\section*{Orbital moment of a $t_2$ defect level: response to mixing, strain and spin--orbit coupling}

\textbf{Model.} One electron occupies a $t_2$ level of a defect on a tetrahedral ($T_d$) site in a semiconductor. Its partners $i=x,y,z$ are
\begin{equation}
|i\rangle=\sqrt{1-w}\,|p_i\rangle+\sqrt{w}\,|d_i\rangle ,\qquad (d_x,d_y,d_z)=(d_{yz},d_{zx},d_{xy}),
\end{equation}
with normalised $p$ and $d$ functions centred on the defect and $d$ weight $w$. The level is isolated: every operator is projected onto it by $P$. Angular momenta are in units of $\hbar$; the orbital moment is $\mathbf m=-\mu_B\mathbf L$. Reference: assumed $w=0.2$, no strain, no spin--orbit coupling.

\textbf{Question.} How do the moment and the level order respond when (A) $w$ rises to an assumed $0.6$, (B) strain splits $x$ from $y$, (C) $w$ rises with spin--orbit coupling present, (D) $w$ rises and the moment is taken in the spin--orbit quartet?

\subsection*{Tool: replacement theorem}

Let $f$ occur $n$ times in $a^*\times a$. By the Wigner--Eckart theorem,
\begin{equation}
\langle a i|T^f_q|a j\rangle=\sum_{r=1}^{n}\langle a\|T^f\|a\rangle_r\,C^{(r)}_{iqj},
\end{equation}
where the coefficients $C^{(r)}$ are fixed by symmetry. For $n=1$, two operators $T$, $O$ with the same transformation matrices obey
\begin{equation}
PT_qP=\frac{\langle a\|T\|a\rangle}{\langle a\|O\|a\rangle}\,PO_qP,\qquad \langle a\|O\|a\rangle\neq0 .
\end{equation}
For $n>1$, $n$ equivalents with linearly independent sets of reduced elements are needed.

$\mathbf L$ has type $T_1$. Over the classes $E,8C_3,3C_2,6S_4,6\sigma_d$ the characters are $(3,0,-1,-1,1)$ for $T_2$ and $(3,0,-1,1,-1)$ for $T_1$, so
\begin{equation}
n=\tfrac1{24}\left[3\cdot3^2+3(-1)(-1)^2+6(1)(-1)^2+6(-1)(1)^2\right]=1 .
\end{equation}
Take as equivalent the $l=1$ matrices $(l_k)_{ij}=-i\epsilon_{kij}$. One element fixes the constant:
\begin{equation}
L_z|p_x\rangle=i|p_y\rangle,\qquad L_z|d_x\rangle=-i|d_y\rangle .
\end{equation}
$\mathbf L$ commutes with $L^2$, so $p$--$d$ cross terms vanish. Hence
\begin{equation}
P\mathbf LP=k\,\mathbf l,\qquad k=(1-w)-w=1-2w .
\end{equation}
A pure $d$ level gives $P\mathbf LP=-\mathbf l$.

\subsection*{A. More $d$ weight}

\emph{Reasoning.} The $p$ and $d$ parts of a fixed circular state circulate in opposite senses. Raising $w$ past $1/2$ reverses the moment.

\emph{Calculation.} For $|+\rangle=-(|x\rangle+i|y\rangle)/\sqrt2$, $l_z=+1$ and
\begin{equation}
m_z=-(1-2w)\mu_B .
\end{equation}
It goes from $-0.600\,\mu_B$ to $0.200\,\mu_B$, a change of $+2\Delta w\,\mu_B=0.800\,\mu_B$.

\subsection*{B. Strain at the reference $w$}

\emph{Reasoning.} Strain favours a real orbital, in which $\langle\mathbf L\rangle=0$. The ground-state moment keeps its direction along the field but shrinks.

\emph{Calculation.} The strain operator of type $E$ also has $n=1$; its equivalent is $l_y^2-l_x^2=\mathrm{diag}(1,-1,0)$. With $x$--$y$ splitting $\delta$ and field $B$ along $z$,
\begin{equation}
H=\tfrac{\delta}{2}(l_y^2-l_x^2)+k\mu_BB\,l_z,\qquad
E_0=-\tfrac12\sqrt{\delta^2+4k^2\mu_B^2B^2},
\end{equation}
\begin{equation}
m_z=-\frac{\partial E_0}{\partial B}=\frac{2k^2\mu_B^2B}{\sqrt{\delta^2+4k^2\mu_B^2B^2}} .
\end{equation}
At $B=5$ T, an assumed $\delta=0.5$ meV lowers $m_z$ from $0.600\,\mu_B$ to $0.342\,\mu_B$.

\subsection*{C. More $d$ weight, spin--orbit coupling present}

\emph{Reasoning.} For spherical $\xi(r)$, $\xi\mathbf L$ is another $T_1$ operator: same matrices $\mathbf l$, different reduced element. Its sign change therefore need not coincide with that of the moment.

\emph{Calculation.} With radial averages $\zeta_p,\zeta_d$ of $\xi$,
\begin{equation}
P\xi\,\mathbf L\cdot\mathbf S\,P=\lambda\,\mathbf l\cdot\mathbf S,\qquad
\lambda=(1-w)\zeta_p-w\zeta_d .
\end{equation}
In the double group $T_2\times\Gamma_6=\Gamma_7+\Gamma_8$. Here $\mathbf l\cdot\mathbf S$ equals $-1$ in $\Gamma_7$ and $1/2$ in $\Gamma_8$, so
\begin{equation}
E(\Gamma_8)-E(\Gamma_7)=\tfrac32\lambda .
\end{equation}
For assumed $\zeta_p=40$ meV and $\zeta_d=20$ meV the splitting falls from $42$ meV to $6$ meV. It keeps its sign, although $k$ has changed sign. The order reverses at $w=\zeta_p/(\zeta_p+\zeta_d)=0.667$.

\subsection*{D. Moment within the $\Gamma_8$ quartet}

\emph{Reasoning.} The characters of $\Gamma_8$ are $4$ at $E$, $-1$ at $C_3$ and $0$ in the other classes listed. The barred elements double both the sum and the group order, so $T_1$ occurs
\begin{equation}
n=\tfrac1{24}\cdot3\cdot4^2=2
\end{equation}
times in $\Gamma_8^*\times\Gamma_8$. Two equivalents are needed, for instance $J_i$ and $J_i^3$ with $\mathbf J=\mathbf l+\mathbf S$. In this model $k\mathbf l+2\mathbf S$ is a vector under the rotations generated by $\mathbf J$, so the coefficient of $J_i^3$ is zero. Spin adds a positive part: more $d$ weight weakens the moment, without reversal for $w<1$.

\emph{Calculation.} For $j=3/2$, projection gives $\mathbf l\to\frac23\mathbf J$ and $\mathbf S\to\frac13\mathbf J$. With spin factor 2 and to first order in $B$,
\begin{equation}
\mathbf m=-g\mu_B\mathbf J,\qquad g=\tfrac23(k+1)=\tfrac43(1-w) .
\end{equation}
Thus $g$ falls from $1.07$ to $0.533$, and vanishes at $w=1$, where the orbital and spin parts cancel.

The plot below shows $k$, $\lambda/\zeta_p$ and $g$ against the $d$ weight without strain, with $\zeta_p=40$ meV and $\zeta_d=20$ meV held fixed. All three fall linearly but reach zero at different weights: $k$ at $w=1/2$, $\lambda$ at $w=0.667$ and $g$ only at $w=1$. Between the first two zeros the orbital moment is already reversed while the level order is not.

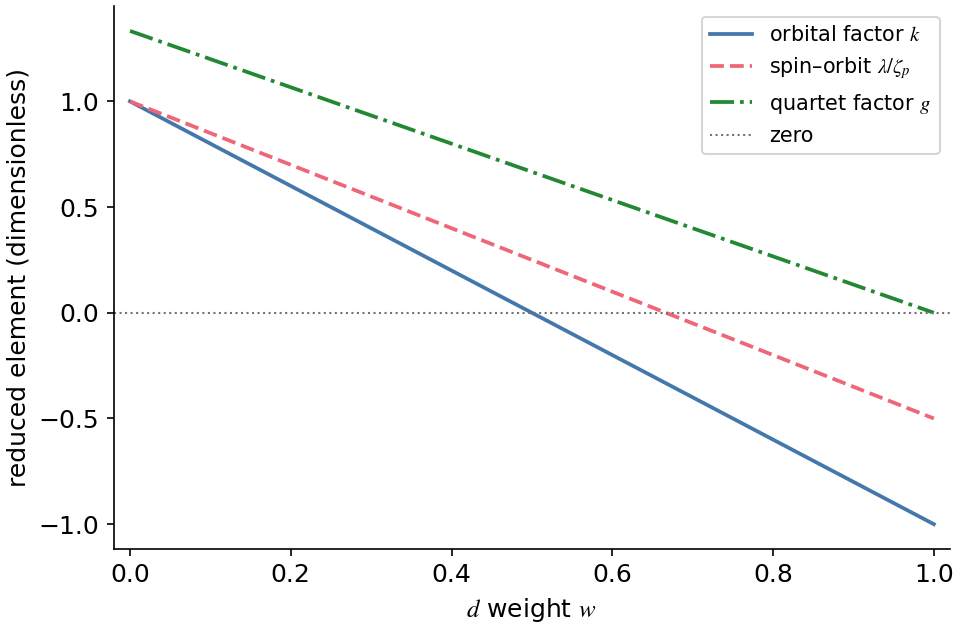

